\section*{A finite mass-transfer zone in a bed of shrinking-core beads}

A gas carrying arsine flows through a bed of copper oxide beads that bind it. Between the spent beads near the inlet and the fresh beads downstream lies the mass-transfer zone, the stretch of bed in which the beads are partly converted. We describe each bead by one number, the radius of its unreacted core, and the gas at each depth by one concentration. This model reduces to a single ordinary differential equation, whose solution gives the length of the zone in closed form. At each question, write down a prediction before you read on.

\subsection*{1. Premises}

\begin{enumerate}
\item The bed is an isothermal continuum that fills $0\le z\le L$, with void fraction $e$ between the beads. The gas moves in plug flow, without axial dispersion, at a constant superficial velocity $u$ (volume flow divided by the cross-section of the empty vessel). The amount of arsine per volume of gas between the beads is $c(z,t)$.
\item The beads are spheres of fixed radius $R$. They hold $n_s$ moles of reactive oxide per bead volume, and one mole of arsine consumes $b$ moles of oxide. The capacity for arsine per bead volume is therefore $q=n_s/b$.
\item The reaction is irreversible and instantaneous at the surface of a sharp core of radius $r_c$, so the arsine concentration vanishes there. At the outer surface of a bead it equals $c$: there is no gas-film resistance.
\item Arsine crosses the product layer between $r_c$ and $R$ by quasi-steady diffusion, and gas stored in that layer is not counted. The effective diffusivity $D_e$ refers to the flux per total area and is a constant, independent of $c$ and $b$.
\item At $t=0$ the bed is fresh and free of arsine. From then on the inlet concentration has the constant value $c_0$.
\end{enumerate}

The state of a bead is its relative core radius $\xi$, or equivalently its conversion $X$:
\begin{equation}
\xi=\frac{r_c}{R},\qquad X=1-\xi^3 .
\end{equation}
A fresh bead has $\xi=1$ and $X=0$; a spent bead has $\xi=0$ and $X=1$.

\subsection*{2. One bead}

\begin{quote}
\textbf{Predict.} At fixed $c$, what does the uptake rate of a bead do as $\xi\to1$, and what as $\xi\to0$?
\end{quote}

In quasi-steady diffusion the same molar flow $W$ crosses every sphere in the product layer. The concentration $C(r)$ there obeys $4\pi r^2D_e\,dC/dr=W$, with $C(r_c)=0$ and $C(R)=c$. Integration gives
\begin{equation}
C(r)=c\,\frac{1/r_c-1/r}{1/r_c-1/R},\qquad
W=4\pi D_eR\,c\,\frac{\xi}{1-\xi}.
\label{eq:flow}
\end{equation}
The rate diverges for a fresh bead, whose product layer has no thickness, and vanishes with the core. The flow uses up capacity according to $\frac43\pi R^3q\,\partial X/\partial t=W$, which is
\begin{equation}
-\xi(1-\xi)\,\frac{\partial\xi}{\partial t}=\frac{D_e}{qR^2}\,c .
\label{eq:bead}
\end{equation}

\begin{quote}
\textbf{Predict.} One bead sees a concentration $c$ for a time $t$, another sees $2c$ for a time $t/2$. Which has the smaller core?
\end{quote}

The cores are equal. Equation~\eqref{eq:bead} separates, and the history of the gas enters through the exposure $\Phi=\int_0^t c\,dt'$. Integrating from $\xi=1$ gives
\begin{equation}
\Phi=\Phi_*P(\xi),\qquad
P(\xi)=1-3\xi^2+2\xi^3,\qquad
\Phi_*=\frac{qR^2}{6D_e}.
\label{eq:exposure}
\end{equation}
The derivative $P'=-6\xi(1-\xi)$ is negative for $0<\xi<1$, so each exposure between $0$ and $\Phi_*$ fixes one core radius. For $\Phi\ge\Phi_*$ the bead is spent. The conversion is thus a function $X(\Phi)$. A bead at the inlet, which sees $c_0$ throughout, is spent after the time
\begin{equation}
\tau=\frac{\Phi_*}{c_0}=\frac{qR^2}{6D_ec_0}.
\label{eq:tau}
\end{equation}

\subsection*{3. The bed as one equation}

The arsine balance of a slice of bed contains storage in the voids, transport by the flow and uptake by the beads:
\begin{equation}
e\,\frac{\partial c}{\partial t}+u\,\frac{\partial c}{\partial z}
+(1-e)\,q\,\frac{\partial X}{\partial t}=0 .
\label{eq:balance}
\end{equation}

\begin{quote}
\textbf{Predict.} Which change of the time variable removes the first term without any approximation?
\end{quote}

The gas travels through the voids at the speed $u/e$. Start a local clock at each depth when the first gas arrives there:
\begin{equation}
\theta=t-\frac{ez}{u}.
\label{eq:clock}
\end{equation}
The derivative with respect to $z$ at fixed $t$ equals the one at fixed $\theta$ minus $(e/u)\,\partial/\partial\theta$. This extra term cancels the storage term and leaves
\begin{equation}
u\,\frac{\partial c}{\partial z}+(1-e)\,q\,\frac{\partial X}{\partial\theta}=0 .
\end{equation}
At $\theta=0$ the beads are fresh and the exposure is zero. Integrating over $\theta$ therefore gives
\begin{equation}
u\,\frac{\partial\Phi}{\partial z}=-(1-e)\,q\,X(\Phi),\qquad
\Phi(0,\theta)=c_0\theta .
\label{eq:ode}
\end{equation}
For each $\theta$ this is an ordinary differential equation in $z$, and the time appears in the starting value alone. The concentration is recovered from $c=\partial\Phi/\partial\theta$.

\subsection*{4. The length of the zone}

\begin{quote}
\textbf{Predict.} If $X$ were proportional to $\Phi$, Eq.~\eqref{eq:ode} would give an exponential tail of unlimited length. How does $X$ depend on a small $\Phi$ here, and what becomes of the tail?
\end{quote}

Near $\xi=1$, to leading order, $P=(1-\xi)^2(1+2\xi)\simeq3(1-\xi)^2$ and $X\simeq3(1-\xi)$. Hence $X\simeq\sqrt{3\Phi/\Phi_*}$. Equation~\eqref{eq:ode} then makes $\sqrt\Phi$ fall linearly with $z$, so the exposure reaches zero at a finite depth. Beyond that depth it stays zero, because it can neither increase with $z$ nor be negative.

To find the whole profile, insert Eq.~\eqref{eq:exposure} into Eq.~\eqref{eq:ode}:
\begin{equation}
\frac{uqR^2}{D_e}\,\xi(1-\xi)\,\frac{\partial\xi}{\partial z}=(1-e)\,q\,(1-\xi^3).
\end{equation}
The capacity $q$ cancels. So does a factor $1-\xi$ inside the zone, since $1-\xi^3=(1-\xi)(1+\xi+\xi^2)$. What remains is
\begin{equation}
dz=\ell\,\frac{\xi\,d\xi}{1+\xi+\xi^2},\qquad
\ell=\frac{uR^2}{(1-e)D_e}.
\label{eq:ell}
\end{equation}
Write the numerator as $\frac12(2\xi+1)-\frac12$. The first part integrates to a logarithm and the second to an arctangent, so $dz=\ell\,dH$ with
\begin{equation}
H(\xi)=\frac12\ln(1+\xi+\xi^2)
-\frac1{\sqrt3}\left[\arctan\frac{2\xi+1}{\sqrt3}-\frac\pi6\right].
\label{eq:H}
\end{equation}
The constant is chosen so that $H(0)=0$. At fixed $\theta$, the distance from the last spent bead to the first fresh one is $\ell H(1)=B\ell$, where
\begin{equation}
B=\frac{\ln3}{2}-\frac{\pi}{6\sqrt3}=0.247.
\label{eq:B}
\end{equation}

\subsection*{5. How the pattern forms}

A constant pattern is a profile that moves along the bed without changing shape.

\begin{quote}
\textbf{Predict.} Starting from a fresh bed, is the constant pattern approached gradually as $\theta\to\infty$, or reached at a definite time?
\end{quote}

For $\theta<\tau$ the inlet bead still has a core, of relative radius $\xi_0$ given by $P(\xi_0)=\theta/\tau$. Integrating Eq.~\eqref{eq:ell} from the inlet gives
\begin{equation}
z=\ell\,[H(\xi)-H(\xi_0)] .
\label{eq:early}
\end{equation}
The solid profile is a piece of the full curve, and its leading edge lies at $\ell\,[B-H(\xi_0)]$. At fixed $z$, Eq.~\eqref{eq:early} requires $H'(\xi)\,d\xi=H'(\xi_0)\,d\xi_0$. Together with $P'/H'=-6X$ this gives
\begin{equation}
\frac{c}{c_0}=\frac{P'(\xi)\,d\xi}{P'(\xi_0)\,d\xi_0}=\frac{1-\xi^3}{1-\xi_0^3}.
\end{equation}

For $\theta\ge\tau$ a spent region extends from the inlet. There $X=1$, and Eq.~\eqref{eq:ode} gives $\Phi=c_0\theta-(1-e)qz/u$. This region ends where $\Phi=\Phi_*=c_0\tau$, at the depth $v_0(\theta-\tau)$, and the full zone follows it:
\begin{equation}
z=v_0(\theta-\tau)+\ell H(\xi),\qquad
v_0=\frac{uc_0}{(1-e)\,q}.
\label{eq:wave}
\end{equation}
The constant pattern is therefore reached at the definite time $\theta=\tau$. From then on $\Phi$ depends on $z$ and $\theta$ through $z-v_0\theta$, so that $c=\partial\Phi/\partial\theta=-v_0\,\partial\Phi/\partial z$. With Eq.~\eqref{eq:ode} this becomes
\begin{equation}
\frac{c}{c_0}=X=1-\xi^3 .
\label{eq:line}
\end{equation}
Gas and solid share one profile. Equations~\eqref{eq:H}, \eqref{eq:wave} and \eqref{eq:line} give it in closed form, with $\xi$ as the parameter.

\begin{quote}
\textbf{Predict.} Double the inlet concentration. What happens to the speed of the zone, to the lifetime of an inlet bead and to the length of the zone?
\end{quote}

The speed $v_0$ doubles and the lifetime $\tau$ halves. Their product,
\begin{equation}
v_0\tau=\frac{\ell}{6},
\label{eq:product}
\end{equation}
is unchanged, and so is the length $B\ell=6Bv_0\tau$. Doubling $b$ at fixed $n_s$ halves $q$ and has the same effects. The zone takes the time $B\ell/v_0=6B\tau=1.48\,\tau$ to pass a given depth $z\ge B\ell$. This is longer than $\tau$ because a bead inside the bed sees less than $c_0$ while it reacts.

\subsection*{6. The zone at one instant}

The length $B\ell$ compares beads at equal readings of their local clocks. The zone length $L_z$ is defined at equal laboratory time $t$.

\begin{quote}
\textbf{Predict.} Is $L_z$ longer or shorter than $B\ell$?
\end{quote}

It is shorter: at a given instant the local clock at the leading edge shows an earlier time than the one at the trailing edge. Substituting Eq.~\eqref{eq:clock} into Eq.~\eqref{eq:wave} and solving for $z$ gives
\begin{equation}
z=\frac{v_0(t-\tau)+\ell H(\xi)}{1+\delta},\qquad
\delta=\frac{e\,c_0}{(1-e)\,q}.
\end{equation}
The number $\delta$ is the ratio of the arsine in the voids to the arsine bound in the beads, taken in the spent region. The whole zone has $\theta\ge\tau$ once $t\ge\tau+eB\ell/u$. From then on, as long as it lies inside the bed, it moves at the speed $v_0/(1+\delta)$ and has the length
\begin{equation}
L_z=\frac{B}{1+\delta}\,\frac{uR^2}{(1-e)D_e}.
\label{eq:Lz}
\end{equation}
Inlet concentration and stoichiometry enter through $\delta$ and nowhere else. Dropping $\delta$ overstates $L_z$ by the fraction $\delta$.

\subsection*{7. Breakthrough}

Take a bed with $L\ge B\ell$. The outlet concentration is zero until the leading edge, $\xi=1$, reaches $z=L$.

\begin{quote}
\textbf{Predict.} At that moment, is the last stretch of bed, of length $B\ell$, more or less than half converted?
\end{quote}

Integrate the conversion over the zone at fixed $\theta$, using Eq.~\eqref{eq:ell}:
\begin{equation}
\int X\,dz=\ell\int_0^1\xi(1-\xi)\,d\xi=\frac{\ell}{6}.
\end{equation}
The mean conversion is $1/(6B)=0.675$, more than half. The unused capacity is that of a fresh bed of length $(B-\frac16)\ell$. Equations~\eqref{eq:wave} and \eqref{eq:product} give the breakthrough time on the outlet clock and the fraction $\eta$ of the capacity used by then:
\begin{equation}
\theta_b=\frac{L-(B-\frac16)\,\ell}{v_0},\qquad
\eta=1-\left(B-\frac16\right)\frac{\ell}{L}.
\label{eq:break}
\end{equation}
These satisfy $uc_0\theta_b=(1-e)\,qL\eta$: the arsine fed equals the arsine bound.

\subsection*{8. Numbers for arsine on copper oxide beads}

Let an ideal gas at $300$~K and $100$~kPa carry a mole fraction of $0.1$\,\% of arsine. It flows at $u=0.1$~m/s through a bed of length $L=30$~cm, made of beads of diameter $1$~mm. The following parameters are assumed: $e=0.4$, $D_e=0.2$~mm$^2$/s, $n_s=6000$~mol/m$^3$ and $b=1.5$. This $b$ corresponds to an assumed reaction in which all the hydrogen of AsH$_3$ forms water with oxygen from CuO. The results below belong to this model bed.

The inputs give $c_0=0.0401$~mol/m$^3$, $q=4000$~mol/m$^3$ and $\ell=20.8$~cm. The storage ratio is $\delta=6.68 \times 10^{-6}$, and Eq.~\eqref{eq:Lz} gives
\begin{equation}
L_z=5.15\ \mathrm{cm},
\end{equation}
or $51$ bead diameters. The pattern is complete after $\tau=5.77$~h. Halfway through this period $\xi_0=\frac12$, since $P(\frac12)=\frac12$, and the leading edge has already reached $3.33$~cm. The finished zone advances by $6.01$~mm per hour. Breakthrough comes at $\theta_b=47.1$~h, with $\eta=0.944$; the laboratory time is later by $eL/u=1.2$~s.

Each row of the following table starts from a value of $c/c_0$. Equation~\eqref{eq:line} gives $\xi$, the distance from the trailing edge is $\ell H(\xi)$, and Eq.~\eqref{eq:wave} with $z=L$ gives the time at which this concentration reaches the outlet.

\begin{center}
\begin{tabular}{cccc}
\hline
$c/c_0$ & $\xi$ & $\ell H$ (cm) & outlet time $\theta$ (h)\\
\hline
$0$ & $1$ & $5.15$ & $47.1$\\
$1/4$ & $0.909$ & $4.51$ & $48.2$\\
$1/2$ & $0.794$ & $3.72$ & $49.5$\\
$3/4$ & $0.630$ & $2.63$ & $51.3$\\
$1$ & $0$ & $0$ & $55.7$\\
\hline
\end{tabular}
\end{center}

The first quarter of the rise at the outlet takes less time than the last quarter.

A steep leading edge, where $c$ reaches zero at a finite depth, marks each of the profiles of $c/c_0$ along the model bed, drawn at four readings of the local clock for $\ell=20.8$~cm and $\tau=5.77$~h. At $\theta=\tau/2$ the zone is still forming, and at $\theta=\tau$ it has its flat trailing edge and its full length $B\ell=5.15$~cm. From then on it keeps its shape and advances by $\ell/6=3.47$~cm in each interval $\tau$.

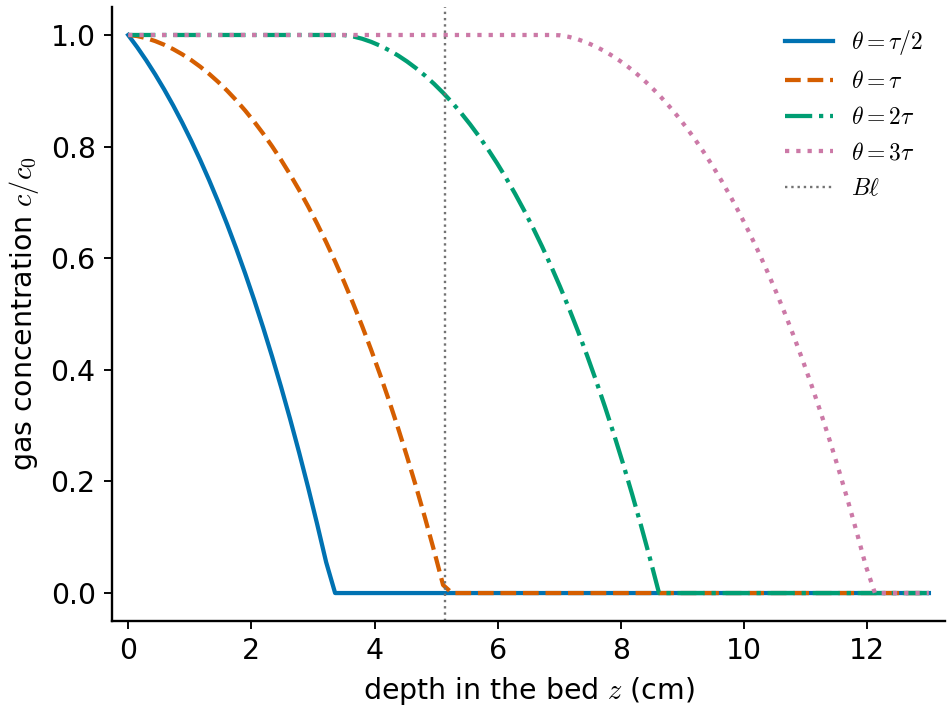

\begin{quote}
\textbf{Predict.} Change one thing at a time: multiply $c_0$ by five, double $b$, halve $R$, double $u$. Which changes alter $B\ell$, and which delays breakthrough?
\end{quote}

Equations~\eqref{eq:tau}, \eqref{eq:ell} and \eqref{eq:break} give the answers.

\begin{center}
\begin{tabular}{lccc}
\hline
case & $B\ell$ (cm) & $\tau$ (h) & $\theta_b$ (h)\\
\hline
reference & $5.15$ & $5.77$ & $47.1$\\
$5c_0$ & $5.15$ & $1.15$ & $9.42$\\
$2b$ & $5.15$ & $2.89$ & $23.6$\\
$R/2$ & $1.29$ & $1.44$ & $49.2$\\
$2u$ & $10.3$ & $5.77$ & $22.2$\\
\hline
\end{tabular}
\end{center}

Concentration and stoichiometry rescale the times and leave $B\ell$ alone. Smaller beads shorten the zone and delay breakthrough. Doubling the flow cuts $\theta_b$ by more than half, because the zone becomes both faster and longer.

\subsection*{9. Comparison with the general statement}

Keep the bed, but replace the sphere by any particle whose uptake is of first order in the gas concentration:
\begin{equation}
q\,\frac{\partial X}{\partial t}=k(X)\,c .
\end{equation}
Let the rate coefficient $k$ be positive for $0<X<1$ and independent of $c$ and $q$, and let $1/k$ be integrable over this interval, so that a finite exposure spends the particle.

\begin{quote}
\textbf{Predict.} Which property survives for every such $k$: the independence of $c_0$ and $b$, or the finite length?
\end{quote}

Now $d\Phi=q\,dX/k$, so $X$ is again a function of $\Phi$. Equation~\eqref{eq:ode} still holds, and so does $c/c_0=X$ once the inlet particle is spent. The capacity cancels as before. At fixed $\theta$, the distance between two conversions $X_1<X_2$ is
\begin{equation}
\Delta z=\frac{u}{1-e}\int_{X_1}^{X_2}\frac{dX}{X\,k(X)}.
\label{eq:general}
\end{equation}
Neither $c_0$ nor $b$ appears, so the independence survives. A finite full length requires more: the integral must converge at both ends. If $k$ behaves as $X^{-a}$ for $X\to0$ and as $(1-X)^m$ for $X\to1$, it converges when $a>0$ and $m<1$, and diverges otherwise.

For the sphere, dividing Eq.~\eqref{eq:flow} by $c$ and by the bead volume gives
\begin{equation}
k=\frac{3D_e}{R^2}\,\frac{\xi}{1-\xi}.
\end{equation}
With $1-\xi\simeq X/3$ at one end and $\xi=(1-X)^{1/3}$ at the other, $a=1$ and $m=\frac13$. Both conditions are met. Substituting $dX=-3\xi^2\,d\xi$ in Eq.~\eqref{eq:general} returns Eq.~\eqref{eq:ell} and the length $B\ell$.

Other shapes change the constant. A plate of half-thickness $R$, attacked on both faces, has a product layer of thickness $RX$, so $k=D_e/(R^2X)$. The integrand is constant, the profile is a straight line, and the full length is $\ell$. A long cylinder of radius $R$ has $X=1-\xi^2$ and takes up $2\pi D_ec/\ln(1/\xi)$ per unit length, so $k=-4D_e/[R^2\ln(1-X)]$. Its full length is
\begin{equation}
-\frac{\ell}{4}\int_0^1\frac{\ln(1-X)}{X}\,dX=\frac{\pi^2}{24}\,\ell=0.411\,\ell .
\end{equation}
At equal $R$ the sphere has the shortest zone of the three.

\begin{quote}
\textbf{Predict.} Surround each sphere with a gas film of mass-transfer coefficient $k_f$. Which edge of the zone is lost?
\end{quote}

The film carries $4\pi R^2k_f$ times the concentration drop across it. It lies in series with the product layer, so the resistances add:
\begin{equation}
\frac1k=\frac{R}{3k_f}+\frac{R^2}{3D_e}\,\frac{1-\xi}{\xi}.
\end{equation}
A fresh bead now has a finite rate, so $a=0$ and the sharp leading edge is lost. The trailing edge keeps $m=\frac13$. By Eq.~\eqref{eq:general}, the distance from the trailing edge to the point where $c/c_0=X$ is
\begin{equation}
\Delta z=\ell H(\xi)+\ell_f\ln\frac1X,\qquad
\ell_f=\frac{uR}{3(1-e)k_f}.
\end{equation}
An assumed $k_f=0.02$~m/s gives $\ell_f=1.39$~mm in the model bed. The distance needed to reach $c/c_0=0.0001$ is then $6.42$~cm, and each further factor of ten adds $3.20$~mm to the film term. The finite zone of the smallest model thus rests on the divergence of $k$ for a fresh bead.

Under the five premises of Section~1, with the constant pattern established and in the limit $\delta\to0$, the full zone of a bed of spheres has the length
\begin{equation}
L_z=\left(\frac{\ln3}{2}-\frac{\pi}{6\sqrt3}\right)\frac{uR^2}{(1-e)D_e},
\end{equation}
independent of the inlet concentration and of the stoichiometry.